# Vertical breakdown of a silicon film on a buried low-k dielectric

## Question

A lateral high-voltage device is built in a silicon film of thickness $t_s$. The film lies on a buried dielectric of thickness $t_d$, and the dielectric lies on a conducting substrate. The drain contact covers the top of the film and is positive with respect to the substrate.

(a) Find the field and the voltage under the drain as functions of the depleted width. *(4 marks)*

(b) Derive the avalanche condition and the silicon field at breakdown. *(5 marks)*

(c) Find the breakdown voltage $BV(t_s)$ and the film thickness at which it is smallest. *(5 marks)*

(d) Show that $BV$ rises for both thinner and thicker films, and find how it depends on the permittivity of the dielectric. *(4 marks)*

(e) Evaluate the result for a film on a low-k dielectric. *(4 marks)*

## Premises and conventions

1. The problem is one-dimensional. The coordinate $x$ points downward, with the drain contact at $x=0$, the silicon–dielectric interface at $x=t_s$ and the substrate at $x=t_s+t_d$. A field $E>0$ points downward.
2. The film holds a uniform concentration $N$ of ionised donors. The relative permittivities are $\varepsilon_s$ for silicon and $\varepsilon_d$ for the dielectric, and their ratio is $\kappa=\varepsilon_s/\varepsilon_d$. The elementary charge is $q>0$.
3. The dielectric and its two interfaces carry no fixed charge. Holes that reach the upper interface leave along it, and their charge is set to zero. The charge of mobile carriers in the depleted silicon is also set to zero.
4. The substrate is an equipotential. The voltage $V$ is the electrostatic potential of the drain minus that of the substrate, with contact potentials set to zero.
5. Electrons and holes have the same ionisation coefficient $\alpha$, the number of pairs created per carrier and per unit path. It depends on the local field as
$$\alpha=A E^7,\qquad A=\frac{\alpha_r}{E_r^7},$$
where $\alpha_r$ is the coefficient at a reference field $E_r$.
6. For each film thickness, $N$ is chosen so that the depleted region reaches the drain contact at the voltage at which avalanche breakdown occurs.
7. The dielectric does not break down first, and neither does any other part of the device.

The results below hold under these premises.

## Solution to (a): field and voltage

The positive drain draws electrons upward, so depletion starts at the silicon–dielectric interface. Let the depleted region have width $w\le t_s$. It occupies $t_s-w\le x\le t_s$, and the silicon above it is neutral and free of field.

Gauss's law in the depleted region reads
$$\frac{dE}{dx}=\frac{qN}{\varepsilon_0\varepsilon_s}\equiv g .$$

The field vanishes at the depletion edge $x=t_s-w$. Integration from that edge gives
$$E(x)=g\,(x-t_s+w).$$

The field therefore grows linearly downward and reaches $gw$ at the interface.

No charge sits at the interface, so the normal displacement is continuous there. With $E_d$ for the field in the dielectric,
$$\varepsilon_d E_d=\varepsilon_s\,g w\quad\Longrightarrow\quad E_d=\kappa\,g w .$$

No charge sits inside the dielectric, so $E_d$ is uniform.

The voltage is the integral of the field from the drain to the substrate:
$$V(w)=\int_{t_s-w}^{t_s} g\,(x-t_s+w)\,dx+\kappa g w\,t_d
=g w\left(\frac{w}{2}+\kappa t_d\right).$$

This function increases with $w$, so each voltage up to full depletion fixes one depleted width.

At full depletion, $w=t_s$. Write $E_s=g t_s$ for the silicon field at the interface in that state. Then
$$V=E_s\left(\frac{t_s}{2}+\frac{\varepsilon_s}{\varepsilon_d}\,t_d\right). \tag{1}$$

The first term is the area of the triangular field profile in silicon. The second is the drop across the dielectric.

## Solution to (b): avalanche condition and silicon field

**Condition for breakdown.** Let $J_p$ and $J_n$ be the hole and electron current densities, both counted positive downward. Holes move downward and electrons move upward, so both are positive. In the steady state their sum $J=J_p+J_n$ does not depend on $x$ within the depleted region.

Holes are supplied by impact ionisation and by a uniform thermal generation rate $G$. With equal coefficients for the two carriers,
$$\frac{dJ_p}{dx}=\alpha J_p+\alpha J_n+qG=\alpha J+qG .$$

Integrate over the depleted region and define the ionisation integral
$$I=\int_{t_s-w}^{t_s}\alpha\,dx .$$

The result is
$$J_p(t_s)-J_p(t_s-w)=J I+qGw .$$

Insert $J_p(t_s)=J-J_n(t_s)$ and collect the terms in $J$:
$$J=\frac{J_p(t_s-w)+J_n(t_s)+qGw}{1-I}.$$

The numerator is the primary current density, which is present without multiplication. For a finite primary current, $J$ grows without bound as $I$ approaches 1 from below. The breakdown condition is therefore
$$I=1 .$$

**Ionisation integral.** Insert the linear field and substitute $y=x-t_s+w$:
$$I(w)=A g^7\int_0^{w} y^7\,dy=\frac{A g^7 w^8}{8}.$$

This increases with $w$ and hence with $V$. Premise 6 places breakdown at $w=t_s$, so
$$\frac{A g^7 t_s^8}{8}=1 .$$

For any smaller depleted width, $I=(w/t_s)^8<1$. The film thus does not break down before it is fully depleted.

**Silicon field.** With $g=E_s/t_s$ the condition becomes
$$\frac{A E_s^7 t_s}{8}=1 ,$$
and therefore
$$E_s=\left(\frac{8}{A t_s}\right)^{1/7}=E_r\left(\frac{8}{\alpha_r t_s}\right)^{1/7}. \tag{2}$$

A thinner film gives a carrier a shorter path on which to ionise. A higher field is then needed to bring the integral to 1.

**Donor concentration.** The definition of $g$ gives the doping that premise 6 requires:
$$N=\frac{\varepsilon_0\varepsilon_s E_s}{q\,t_s}. \tag{3}$$

Since $E_s\propto t_s^{-1/7}$, this concentration varies as $t_s^{-8/7}$.

## Solution to (c): breakdown voltage and its minimum

Insert (2) into (1):
$$BV(t_s)=\left(\frac{8}{A t_s}\right)^{1/7}\left(\frac{t_s}{2}+\kappa t_d\right). \tag{4}$$

The first factor falls with $t_s$ and the second rises. To compare them, take the logarithmic derivative at fixed $t_d$ and $\kappa$:
$$\frac{d\ln BV}{d\ln t_s}=-\frac17+\frac{t_s/2}{t_s/2+\kappa t_d}.$$

The last fraction is the share of the voltage that the silicon carries. The derivative vanishes when this share equals $1/7$:
$$\frac{7t_s}{2}=\frac{t_s}{2}+\kappa t_d .$$

The stationary thickness is
$$t_m=\frac{\kappa t_d}{3}=\frac{\varepsilon_s t_d}{3\,\varepsilon_d}. \tag{5}$$

To settle the nature of this point, write the ordinary derivative over a common denominator:
$$\frac{dBV}{dt_s}=E_s\,\frac{3t_s-\kappa t_d}{7t_s}.$$

The factors $E_s$ and $7t_s$ are positive. The derivative is negative for $t_s<t_m$ and positive for $t_s>t_m$. Thus $t_m$ is the single minimum of $BV$ over all positive thicknesses.

At the minimum, $\kappa t_d=3t_m$, and (4) becomes
$$BV_m=\frac72\,t_m\,E_s(t_m). \tag{6}$$

The silicon carries $1/7$ of this voltage and the dielectric carries $6/7$.

## Solution to (d): the two branches and the permittivity

**Scaled form.** Let $u=t_s/t_m$. With $\kappa t_d=3t_m$, the bracket in (4) is $t_m(u+6)/2$, and the field is $E_s(t_m)\,u^{-1/7}$. Division by (6) gives
$$\frac{BV}{BV_m}=f(u)=\frac{u+6}{7\,u^{1/7}}. \tag{7}$$

The film thickness, the dielectric thickness and the permittivities enter this ratio through $u$ alone.

**Thin films.** As $u\to0$,
$$f(u)\to\frac{6}{7}\,u^{-1/7}.$$

In this limit the dielectric carries the voltage, and $BV\to\kappa t_d E_s$. The voltage rises as the film is thinned because the permitted interface field rises, and the dielectric field is $\kappa$ times that field. This is the thin-film enhancement.

**Thick films.** As $u\to\infty$,
$$f(u)\to\frac{1}{7}\,u^{6/7}.$$

In this limit the silicon carries the voltage, and $BV\to E_s t_s/2\propto t_s^{6/7}$. The added depletion width outweighs the fall of $E_s$.

**Near the minimum.** Here $f(1)=1$, $f'(1)=0$ and $f''(1)=6/49$, so to second order
$$f(u)\approx1+\frac{3}{49}(u-1)^2 .$$

**Pairs of films.** The function $f$ falls continuously from infinity to 1 on $0<u<1$ and rises continuously from 1 to infinity on $u>1$. Each film thinner than $t_m$ therefore has one partner thicker than $t_m$ with the same breakdown voltage. Their scaled thicknesses $u_1<1<u_2$ satisfy
$$\frac{u_1+6}{u_1^{1/7}}=\frac{u_2+6}{u_2^{1/7}}. \tag{8}$$

**Permittivity of the dielectric.** At fixed $t_s$ and $t_d$, equation (2) does not contain $\varepsilon_d$, and (4) is linear in $\kappa$ with the positive slope $E_s t_d$. A lower $\varepsilon_d$ therefore raises $BV$ at every film thickness.

It also moves the minimum. By (5), $t_m$ equals $t_d$ when $\varepsilon_s=3\varepsilon_d$, and $t_m$ exceeds $t_d$ when $\varepsilon_d$ is smaller than $\varepsilon_s/3$. For an evacuated buried cavity, $\varepsilon_d=1$ and $t_m=\varepsilon_s t_d/3$.

Insert (2) and (5) into (6) to obtain the lowest voltage in closed form:
$$BV_m=\frac76\,\kappa t_d\left(\frac{24}{A\kappa t_d}\right)^{1/7}. \tag{9}$$

It varies as $(t_d/\varepsilon_d)^{6/7}$ at fixed $\varepsilon_s$.

## Solution to (e): silicon on a low-k dielectric

**Data.** The device is at 300 K. The compiled static dielectric constant of silicon is $\varepsilon_s=$ 11.7 (Ioffe Institute). The buried layer is a model low-k dielectric of thickness $t_d=$ 1000 nm and assumed relative permittivity $\varepsilon_d=$ 2.5. The ionisation law has the assumed coefficient $\alpha_r=$ 4000 cm$^{-1}$ at the assumed reference field $E_r=$ 3 × 10⁵ V/cm. The thin film to be examined has $t_s=$ 200 nm.

**Minimum.** The permittivity ratio is $\kappa=$ 4.68. Equation (5) gives $t_m=$ 1560 nm, which is larger than the dielectric thickness. Equation (2) gives an interface field of 4.32 × 10⁵ V/cm at this thickness, and (6) gives $BV_m=$ 236 V.

**Thin film.** Equation (2) gives $E_s=$ 5.79 × 10⁵ V/cm. The two voltage terms in (1) are 5.79 V across the silicon and 271 V across the dielectric. Their sum is $BV=$ 277 V, which exceeds the minimum by 17.4 percent.

The voltage at breakdown and its two parts are plotted against the film thickness $t_s$, with $t_d=$ 1000 nm, $\varepsilon_d=$ 2.5 and the ionisation law held fixed. As the film thickens, the drop across the dielectric falls and the drop across the silicon rises. Their sum $BV$ passes through its minimum at $t_m=$ 1560 nm, where the dielectric still carries most of the voltage.

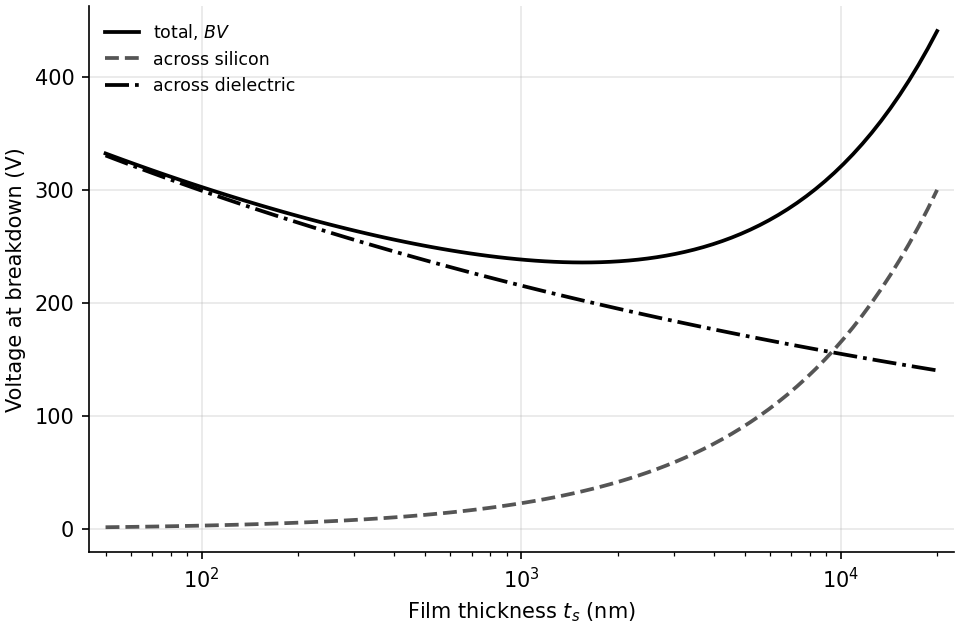

**Thick partner.** The thin film has $u_1=$ 0.128. The root of (8) above 1 is $u_2=$ 4.03, so the partner has a thickness of 6280 nm.

The table collects the three films, with $N$ from (3) and $E_d=\kappa E_s$.

| Film | $t_s$ (nm) | $N$ (cm$^{-3}$) | $E_s$ (V/cm) | $E_d$ (V/cm) | $BV$ (V) |
|---|---|---|---|---|---|
| Thin | 200 | 1.87 × 10¹⁷ | 5.79 × 10⁵ | 2.71 × 10⁶ | 277 |
| Minimum | 1560 | 1.79 × 10¹⁶ | 4.32 × 10⁵ | 2.02 × 10⁶ | 236 |
| Thick | 6280 | 3.64 × 10¹⁵ | 3.54 × 10⁵ | 1.66 × 10⁶ | 277 |

Premise 7 requires the dielectric to withstand the listed $E_d$, which is highest under the thin film. Under that premise, the model's thin film blocks the same voltage as a film 31.4 times as thick, and both block more than the film of thickness $t_m$.